Electronegativity of a Cl₂ inductive etch plasma

PROBLEM

A model of an inductive polysilicon etcher runs in Cl₂ at a neutral gas pressure p = 5 mTorr. With the plasma on, a fraction x = 0.5 of the neutral particles is Cl₂. The electron density is nₑ = 5 × 10¹⁰ cm⁻³. The remaining data are assumed model parameters:

- gas temperature T = 500 K
- attachment coefficient K_att = 2 × 10⁻¹⁰ cm³ s⁻¹, for e + Cl₂ → Cl + Cl⁻
- ion-ion recombination coefficient K_rec = 5 × 10⁻⁸ cm³ s⁻¹, for Cl⁻ with any positive ion
- detachment coefficient K_det = 10⁻¹¹ cm³ s⁻¹, for Cl⁻ + M → e + neutral products
- density of the detaching species n_M = 10¹³ cm⁻³, where M stands for a part of the neutrals other than Cl₂

All densities are uniform and steady. All ions carry a single charge, Cl⁻ is the sole negative ion, and no Cl⁻ reaches the walls. The processes listed are the ones that create or destroy Cl⁻ in the model.

(a) Derive the electronegativity α = n₋/nₑ and find α, n₋ and the positive-ion density n₊.
(b) Check the particle balance and find the share of Cl⁻ lost by detachment.
(c) Compare α with its strong-recombination and strong-detachment limits.
(d) Find the electron density at which α = 1, and the values of α and n₋ at nₑ = 10¹⁰ cm⁻³ and 2 × 10¹¹ cm⁻³. Hold the gas densities and the rate coefficients fixed.
(e) By how much does α rise if K_att is 20% larger than assumed?

SOLUTION

(a) Electronegativity

In steady state, attachment creates Cl⁻ at the rate at which recombination and detachment destroy it:

K_att n_g nₑ = K_rec n₊ n₋ + K_det n_M n₋

Here n_g is the density of Cl₂ molecules. Each term is a number of events per unit volume and time, in cm⁻³ s⁻¹.

Charge neutrality gives n₊ = nₑ + n₋ = nₑ(1 + α). Insert this and n₋ = α nₑ, then divide by K_rec nₑ²:

a = α(1 + α) + dα

with the two dimensionless groups

a = K_att n_g/(K_rec nₑ)
d = K_det n_M/(K_rec nₑ)

Thus α² + (1 + d)α − a = 0. The product of the two roots is −a, which is negative, so one root is positive:

α = [−(1 + d) + √((1 + d)² + 4a)]/2

Now the numbers. The pressure is p = 0.667 Pa, and the ideal gas law gives the Cl₂ density:

n_g = x p/(k_B T)
= 0.5 × (0.667 Pa)/[(1.381 × 10⁻²³ J K⁻¹)(500 K)]
= 4.83 × 10¹⁹ m⁻³ = 4.83 × 10¹³ cm⁻³

The frequencies that enter a and d are

K_att n_g = (2 × 10⁻¹⁰ cm³ s⁻¹)(4.83 × 10¹³ cm⁻³) = 9660 s⁻¹
K_det n_M = (10⁻¹¹ cm³ s⁻¹)(10¹³ cm⁻³) = 100 s⁻¹
K_rec nₑ = (5 × 10⁻⁸ cm³ s⁻¹)(5 × 10¹⁰ cm⁻³) = 2500 s⁻¹

Division by the last frequency gives a = 3.86 and d = 0.0400. The formula then yields

α = 1.51
n₋ = α nₑ = 7.56 × 10¹⁰ cm⁻³
n₊ = nₑ + n₋ = 1.26 × 10¹¹ cm⁻³

Negative ions outnumber electrons in this model plasma.

(b) Particle balance

The three rates are

attachment: K_att n_g nₑ = 4.83 × 10¹⁴ cm⁻³ s⁻¹
recombination: K_rec n₊ n₋ = 4.75 × 10¹⁴ cm⁻³ s⁻¹
detachment: K_det n_M n₋ = 7.56 × 10¹² cm⁻³ s⁻¹

The two losses add up to the gain. The share of detachment follows from the ratio of the loss frequencies:

K_det n_M/(K_rec n₊ + K_det n_M) = d/(1 + α + d) = 1.57%

The denominator contains 1 + α because recombination draws on all positive ions, whose density exceeds nₑ by this factor.

(c) The two limits

Write the quadratic as a = α(α + 1 + d). Division by α², followed by a square root, gives

√a/α = √(1 + (1 + d)/α)

The ratio tends to 1 when α ≫ 1 + d. For d ≪ 1 ≪ a this condition holds, since a large a with a small d requires a large α. The strong-recombination limit is therefore α ≈ √a.

Division of the same quadratic by dα gives

(a/d)/α = 1 + (1 + α)/d

This ratio tends to 1 when d ≫ 1 + α. Since α < a/d, it is sufficient that d ≫ 1 and a ≪ d². The strong-detachment limit is then α ≈ a/d.

For the etcher model:

√a = 1.97, which is 1.30 times α
a/d = 96.6, which is 63.8 times α

Little detachment (d ≪ 1) does not by itself justify √a. The limit also needs α ≫ 1, and here α = 1.51. The full root is the result to use.

(d) Dependence on electron density

Set α = 1 in the quadratic: a = 2 + d. Multiplication by K_rec nₑ gives K_att n_g = 2K_rec nₑ + K_det n_M, so

nₑ(α = 1) = (K_att n_g − K_det n_M)/(2K_rec)
= (9660 s⁻¹ − 100 s⁻¹)/(2 × 5 × 10⁻⁸ cm³ s⁻¹)
= 9.56 × 10¹⁰ cm⁻³

At the other two densities, a and d both scale as 1/nₑ:

nₑ = 10¹⁰ cm⁻³: a = 19.3, d = 0.200, α = 3.84, n₋ = 3.84 × 10¹⁰ cm⁻³
nₑ = 2 × 10¹¹ cm⁻³: a = 0.966, d = 0.0100, α = 0.600, n₋ = 1.20 × 10¹¹ cm⁻³

The ratio α falls as nₑ rises, yet n₋ itself grows. Both trends follow from the balance. Written for α, it reads

K_rec nₑ α(1 + α) + K_det n_M α = K_att n_g

The left side increases with both nₑ and α, while the right side is fixed. A larger nₑ thus requires a smaller α. Written for n₋, the balance reads

n₋[K_rec(1 + n₋/nₑ) + K_det n_M/nₑ] = K_att n_g

At fixed n₋ the bracket decreases as nₑ rises, and the left side increases with n₋. A larger nₑ thus requires a larger n₋.

At which electron density do the electrons overtake the negative ions, although n₋ keeps growing? The figure shows n₋ and nₑ against nₑ, with n_g = 4.83 × 10¹³ cm⁻³, n_M = 10¹³ cm⁻³ and the assumed rate coefficients held fixed. The n₋ curve rises less steeply than the nₑ line and meets it at nₑ = 9.56 × 10¹⁰ cm⁻³, so Cl⁻ outnumbers electrons to the left of this point and electrons outnumber Cl⁻ to the right.

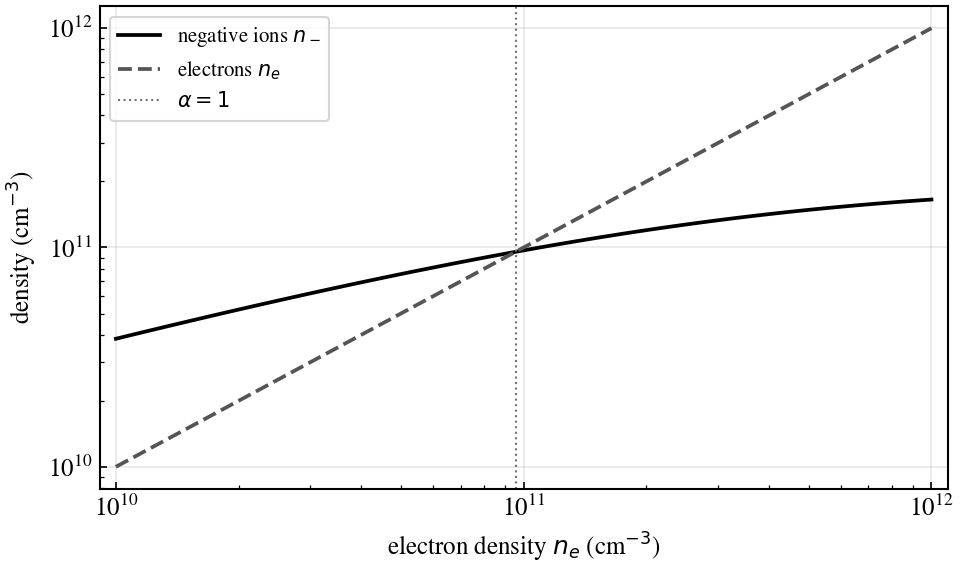

(e) Sensitivity to the attachment coefficient

K_att enters through a alone. Differentiation of a = α² + (1 + d)α gives da/dα = 2α + 1 + d. With a/α = α + 1 + d, the relative sensitivity is

S = (a/α)(dα/da) = (1 + d + α)/(1 + d + 2α) = 0.628

To first order, a 20% increase of K_att raises α by S × 20% = 12.6%. Evaluation of the full root with the larger a gives α = 1.69, a rise of 12.0%. The full rise is the smaller one because dα/da = 1/√((1 + d)² + 4a) decreases as a grows.

RESULT

For the assumed coefficients, α = 1.51, n₋ = 7.56 × 10¹⁰ cm⁻³ and n₊ = 1.26 × 10¹¹ cm⁻³. These values belong to the uniform, steady model with no wall loss of Cl⁻.